## Curvature law and the time of shock formation

A surface that is etched at a rate set by its orientation can develop a sharp edge from a smooth initial shape. We derive the law by which its radius of curvature changes, obtain from it the time and place at which an edge first appears, and show that this edge is a shock in the surface slope.

### Premises and conventions

The profile is invariant along one horizontal direction, as in a long trench, and is therefore a curve in the $(x,z)$ plane. The coordinate $x$ is horizontal and $z$ is the depth, positive downward. The unit normal $\mathbf n$ points from the gas into the solid, the direction in which etching moves the surface. The orientation $\theta$ is the angle from the $+z$ axis to $\mathbf n$, positive toward $+x$, so a flat floor has $\theta=0$. The normal and the unit tangent $\mathbf e$ are

$$\mathbf n=(\sin\theta,\ \cos\theta),\qquad \mathbf e=(\cos\theta,\ -\sin\theta).$$

A prime denotes a derivative with respect to $\theta$ at fixed time $t$. Differentiating the components gives

$$\mathbf n'=\mathbf e,\qquad \mathbf e'=-\mathbf n. \tag{1}$$

The derivation rests on three premises.

1. The surface advances along $\mathbf n$ at a rate $R(\theta)$. This is a smooth function of orientation, with no separate dependence on position, time or curvature.
2. At $t=0$ the arc under study is smooth, and its curvature is finite and nowhere zero. The orientation then varies monotonically along the arc and can label its points, with $\theta$ in a closed interval $J$.
3. The arc is followed between the two points that have the end orientations of $J$. During the time considered it meets no other part of the surface, and no edge formed elsewhere runs into it.

Let $\mathbf r(\theta,t)$ be the point of the profile that has orientation $\theta$ at time $t$. Its derivative along the curve is tangent to the curve, so

$$\mathbf r'=\sigma\,\mathbf e, \tag{2}$$

which defines a signed length $\sigma(\theta,t)$. The arc length measured along $\mathbf e$ obeys $ds=\sigma\,d\theta$, and (1) gives $d\mathbf e/ds=-\mathbf n/\sigma$. The radius of curvature is therefore $\rho=|\sigma|$, and the centre of curvature lies at $\mathbf r-\sigma\mathbf n$. For $\sigma>0$ the centre is on the gas side and the arc is a rounded cavity. For $\sigma<0$ it is on the solid side and the arc is a convex bump. We write

$$\sigma=\varepsilon\rho,\qquad \varepsilon=\begin{cases}+1&\text{for a cavity,}\\-1&\text{for a bump.}\end{cases} \tag{3}$$

### Motion of a point of fixed orientation

A change in the labelling of the points of a moving curve adds a tangential part to their velocity and leaves the normal part unchanged. Premise 1 thus fixes the normal velocity for any labelling, including the labelling by $\theta$:

$$\mathbf n\cdot\frac{\partial\mathbf r}{\partial t}=R(\theta). \tag{4}$$

The tangential velocity follows from the requirement that the point keep its orientation. To find it, introduce the support function

$$p(\theta,t)=\mathbf r\cdot\mathbf n,$$

the signed distance from the origin to the tangent line of orientation $\theta$. Its derivative is $p'=\mathbf r'\cdot\mathbf n+\mathbf r\cdot\mathbf e$. The first term vanishes by (2), so $p'=\mathbf r\cdot\mathbf e$. Both components of $\mathbf r$ in the orthonormal basis $(\mathbf n,\mathbf e)$ are now known:

$$\mathbf r=p\,\mathbf n+p'\,\mathbf e. \tag{5}$$

Differentiating (5) with the help of (1) gives

$$\mathbf r'=p'\,\mathbf n+p\,\mathbf e+p''\,\mathbf e-p'\,\mathbf n=(p+p'')\,\mathbf e,$$

and comparison with (2) shows that

$$\sigma=p+p''. \tag{6}$$

At fixed $\theta$ the vector $\mathbf n$ does not depend on time. Hence $\partial p/\partial t=\mathbf n\cdot\partial\mathbf r/\partial t$, which equals $R(\theta)$ by (4). Since $R$ is independent of time, integration gives

$$p(\theta,t)=p_0(\theta)+R(\theta)\,t, \tag{7}$$

where the subscript 0 on $p$, $\mathbf r$, $\sigma$ or $\rho$ marks the value at $t=0$. Each tangent line moves parallel to itself at its own constant speed. Substituting (7) in (5) gives the profile:

$$\mathbf r(\theta,t)=\mathbf r_0(\theta)+\mathbf v(\theta)\,t,\qquad \mathbf v=R\,\mathbf n+R'\,\mathbf e. \tag{8}$$

A point of fixed orientation travels along a straight line, called a characteristic, with the velocity components

$$v_x=R\sin\theta+R'\cos\theta,\qquad v_z=R\cos\theta-R'\sin\theta. \tag{9}$$

### The curvature law

Inserting (7) in (6) gives

$$\sigma(\theta,t)=\sigma_0(\theta)+D(\theta)\,t,\qquad D\equiv R+R''. \tag{10}$$

Multiplication by $\varepsilon$ turns this into the law for the radius of curvature at fixed orientation:

$$\boxed{\begin{aligned}\rho(\theta,t)&=\rho_0(\theta)-(R+R'')\,t&&\text{(bump)},\\ \rho(\theta,t)&=\rho_0(\theta)+(R+R'')\,t&&\text{(cavity)}.\end{aligned}} \tag{11}$$

We have shown that a smooth solution must have the form (8). Conversely, (8) satisfies (4), because $\mathbf n\cdot\mathbf v=R$. It also satisfies (2) with $\sigma$ given by (10), because $\mathbf v'=D\,\mathbf e$. It therefore describes a regular curve with normal $\mathbf n$, moving at the prescribed rate, for as long as the right side of (11) stays positive on all of $J$.

Two special rates follow at once. For a constant $R>0$ we have $D=R$, so a bump sharpens and a cavity becomes blunter, each radius changing at the etch rate. For $R=A\cos\theta+B\sin\theta$ with constant $A$ and $B$, we have $D=0$, and (9) gives $\mathbf v=(B,A)$ at every orientation: the profile is translated rigidly. Since $D$ is linear in $R$, adding a term of this second kind to any rate leaves the evolution of $\rho$ unchanged.

### The time at which smoothness is lost

Define the sharpening rate

$$a(\theta)=-\varepsilon\,D(\theta),$$

so that both lines of (11) read $\rho=\rho_0-a\,t$. At an orientation with $a\le0$ the radius does not decrease. At an orientation with $a>0$ it reaches zero at the time $\rho_0/a$.

The ratio $a/\rho_0$ is continuous on the closed interval $J$ and attains its maximum at some orientation $\theta_*$. If this maximum is not positive, the arc stays smooth for as long as the premises hold. If it is positive, $\rho$ is positive on all of $J$ until the time $t_*=\rho_0(\theta_*)/a(\theta_*)$, at which the curvature at $\theta_*$ diverges. Written out for the two shapes,

$$\boxed{\begin{aligned}t_*&=\min_{R+R''>0}\ \frac{\rho_0}{R+R''}&&\text{(bump)},\\ t_*&=\min_{R+R''<0}\ \frac{\rho_0}{-(R+R'')}&&\text{(cavity)}.\end{aligned}} \tag{12}$$

Each minimum is taken over the orientations in $J$ that satisfy the stated inequality. By (8), the singular point lies at $\mathbf r_0(\theta_*)+\mathbf v(\theta_*)\,t_*$. For a circular arc $\rho_0$ is constant, and $\theta_*$ is the orientation with the largest sharpening rate.

### Birth of the edge

An edge is a jump in orientation, so it remains to show that the divergence of curvature leads to such a jump. Suppose that $\theta_*$ is an interior point of $J$. At $t_*$ the function $\rho$ is non-negative and vanishes at $\theta_*$, so $\rho'=0$ there. Suppose also that this minimum is nondegenerate:

$$K\equiv\rho''(\theta_*,t_*)>0.$$

Put $u=\theta-\theta_*$, $\Delta t=t-t_*$ and $a_*=a(\theta_*)$, and let $\rho$ stand for the expression $\rho_0-a\,t$ even where this is negative. Its Taylor expansion is

$$\rho=-a_*\Delta t+\tfrac12Ku^2+O(u^3,\ u\,\Delta t). \tag{13}$$

Let $\xi$ and $\eta$ be the components of $\varepsilon\,[\mathbf r(\theta_*+u,t)-\mathbf r(\theta_*,t)]$ along the fixed vectors $\mathbf e_*=\mathbf e(\theta_*)$ and $\mathbf n_*=\mathbf n(\theta_*)$. We integrate (2), using $\mathbf e(\theta_*+u)=\mathbf e_*\cos u-\mathbf n_*\sin u$. Counting $\Delta t$ as of order $u^2$, the leading terms are

$$\begin{aligned}\xi&=\int_0^u\rho\cos w\,dw\simeq-a_*\Delta t\,u+\tfrac16Ku^3,\\ \eta&=-\int_0^u\rho\sin w\,dw\simeq\tfrac12a_*\Delta t\,u^2-\tfrac18Ku^4.\end{aligned} \tag{14}$$

At $\Delta t=0$, elimination of $u$ gives $\eta\propto-|\xi|^{4/3}$. The tangent is still continuous at this instant, although the curvature is infinite.

For $\Delta t>0$, expression (13) is negative in the range $|u|<u_c$, where $u_c^2=2a_*\Delta t/K$. The vector $\mathbf r'$ reverses at $u=\pm u_c$, so the curve (8) has two cusps. In (14), $\xi$ is odd in $u$ and $\eta$ is even. The two points $u=\pm u_e$ therefore coincide when $\xi(u_e)=0$, that is, for

$$u_e^2=\frac{6a_*\Delta t}{K}=3u_c^2.$$

The curve crosses itself there and encloses a loop that contains both cusps. The two branches cross with different tangents, so the higher-order terms displace the crossing without removing it.

The boundary of a solid cannot cross itself. We continue the profile past $t_*$ by deleting the loop $|u|<u_e$. The two remaining branches obey (4) and are regular, since (13) gives them the positive radius $2a_*\Delta t$ at the crossing. They meet in a sharp edge, across which the orientation jumps by

$$\Delta\theta=2u_e=2\sqrt{\frac{6a_*\,(t-t_*)}{K}} \tag{15}$$

to leading order as $t\to t_*$ from above. The edge is thus born at $t_*$ with zero jump and opens as the square root of the elapsed time.

### The edge as a shock

Where $|\theta|<\pi/2$, the profile can be written as a depth $z=h(x,t)$ with slope $m=\partial h/\partial x=-\tan\theta$. The point at fixed $x$ has velocity $(0,\partial h/\partial t)$, so the rate law becomes $\partial h/\partial t=R/\cos\theta\equiv F(m)$. Differentiating with respect to $x$ gives a conservation law for the slope:

$$\frac{\partial m}{\partial t}+\frac{\partial}{\partial x}\bigl[-F(m)\bigr]=0. \tag{16}$$

It carries each value of $m$ at the speed $-dF/dm$. With $dm/d\theta=-1/\cos^2\theta$, this speed is

$$-\frac{dF}{dm}=\cos^2\theta\,\frac{d}{d\theta}\!\left(\frac{R}{\cos\theta}\right)=R\sin\theta+R'\cos\theta=v_x.$$

The characteristics of (16) are therefore the horizontal projections of the lines (8). Neighbouring characteristics meet when $\partial x/\partial\theta=\sigma\cos\theta$ vanishes, which first happens at the time (12). Because $u_e$ grows with time, further characteristics run into the edge and end on it. A discontinuity that absorbs characteristics is a shock, and $t_*$ is the time of shock formation.

### Illustration: a rounded trench floor in silicon etched in Cl₂

Consider a model of a silicon trench etched in a Cl₂ plasma by ions that travel along $+z$. The mask does not erode, and neither reflected ions nor redeposited material contribute. The ion flux per unit surface area is then proportional to $\cos\theta$. We assume that the yield per ion, relative to normal incidence, is $1-b\sin^4\theta$, so that

$$R(\theta)=R_f\cos\theta\,\bigl(1-b\sin^4\theta\bigr),\qquad |\theta|\le\pi/2. \tag{17}$$

The assumed parameters are a flat-floor rate $R_f=5$ nm/s and a yield coefficient $b=0.5$. The floor is initially a semicircle of assumed radius $\rho_0=50$ nm, joined to vertical walls. The numbers below are results of this model.

With the origin at the centre of the semicircle, (8) and (9) give

$$\begin{aligned}x&=\rho_0\sin\theta-4bR_f\,t\,\sin^3\theta\cos^3\theta,\\ z&=\rho_0\cos\theta+R_f\,t\,\bigl(1-b\sin^4\theta+4b\sin^4\theta\cos^2\theta\bigr).\end{aligned} \tag{18}$$

The walls do not move, since $R(\pm\pi/2)=0$. The ends of the arc stay at $x=\pm\rho_0$ and descend at the speed $(1-b)R_f$, lengthening the walls. Before $t_*$, $x$ increases monotonically with $\theta$, so no part of the floor is shadowed and the premises are met.

The semicircle develops steep, straighter flanks and a narrow bottom, and its curvature concentrates at the two marked positions $x=\pm12.6$ nm, where the edges are about to appear. The figure shows the profile (18) for $\rho_0=50$ nm, $b=0.5$ and $R_f=5$ nm/s at $t=0$, $t_*/2$ and $t_*$, with $t_*=15.3$ s as derived below. Each curve is drawn as the height above the centre of the floor at that time, which removes the overall descent.

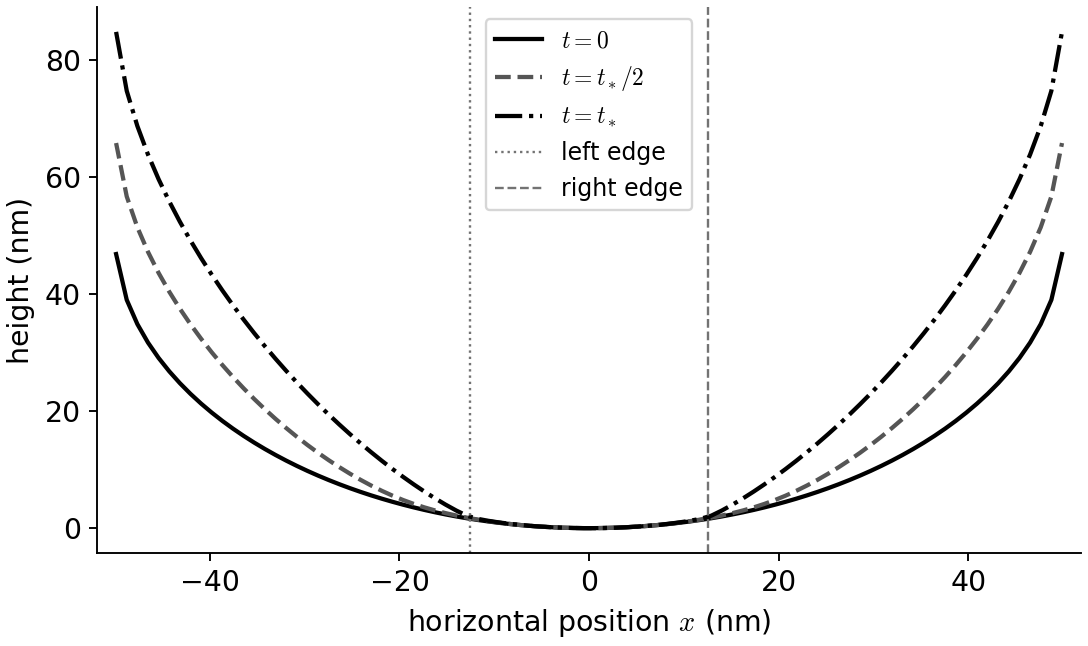

For a rate of the form $R_f\,y(\theta)\cos\theta$, two differentiations give $D=R_f\,(y''\cos\theta-2y'\sin\theta)$. With $y=1-b\sin^4\theta$ this becomes

$$D=-12\,bR_f\,g(\theta),\qquad g=\sin^2\theta\,\cos\theta\,\cos2\theta. \tag{19}$$

The floor is a cavity, so its sharpening rate is $a=12bR_f\,g$. It sharpens for $0<|\theta|<\pi/4$ and becomes blunter for $\pi/4<|\theta|<\pi/2$.

In terms of $\mu=\cos\theta$ we have $g=-2\mu^5+3\mu^3-\mu$. The condition $dg/d\mu=0$ reads $10\mu^4-9\mu^2+1=0$, with the roots

$$\mu_\pm^2=\frac{9\pm\sqrt{41}}{20}.$$

The root $\mu_+$ lies in the sharpening range, at both ends of which $g$ vanishes, so it gives the maximum. This maximum is $g_*=0.109$, reached at $\theta_*=\pm28.6^\circ$. The cavity form of (12) then gives

$$t_*=\frac{\rho_0}{12\,bR_f\,g_*}=15.3\ \text{s}.$$

By that time the centre of the floor has descended by $R_f t_*=76.5$ nm, a distance that is independent of $R_f$ and proportional to $\rho_0/b$. According to (18), two edges appear at $x=\pm12.6$ nm, at a height of 1.92 nm above the centre of the floor. The table follows the radius of curvature from (11) at several orientations.

| Orientation | $R+R''$ (nm/s) | $\rho$ at $t_*/2$ (nm) | $\rho$ at $t_*$ (nm) |
|---|---|---|---|
| $0$ | 0 | 50.0 | 50.0 |
| $\pi/12$ | −1.68 | 37.1 | 24.3 |
| $\theta_*$ | −3.27 | 25.0 | 0 |
| $\pi/4$ | 0 | 50.0 | 50.0 |
| $\pi/3$ | 5.62 | 93.0 | 136.0 |

To find how fast the edges open, we need $K=-\rho_0\,g''(\theta_*)/g_*$. Since $dg/d\mu$ vanishes at $\theta_*$,

$$g''(\theta_*)=\sin^2\theta_*\,(18\mu_+-40\mu_+^3)=-2\sqrt{41}\,\mu_+\sin^2\theta_*,$$

while $g_*=\mu_+\sin^2\theta_*\,(\sqrt{41}-1)/10$. Hence $K=20\sqrt{41}\,\rho_0/(\sqrt{41}-1)$. With $a_*=\rho_0/t_*$, equation (15) gives the jump in orientation across each of the two edges, to leading order just after their birth, as

$$\Delta\theta=1.01\,\sqrt{\frac{t-t_*}{t_*}}\ \ \text{rad}.$$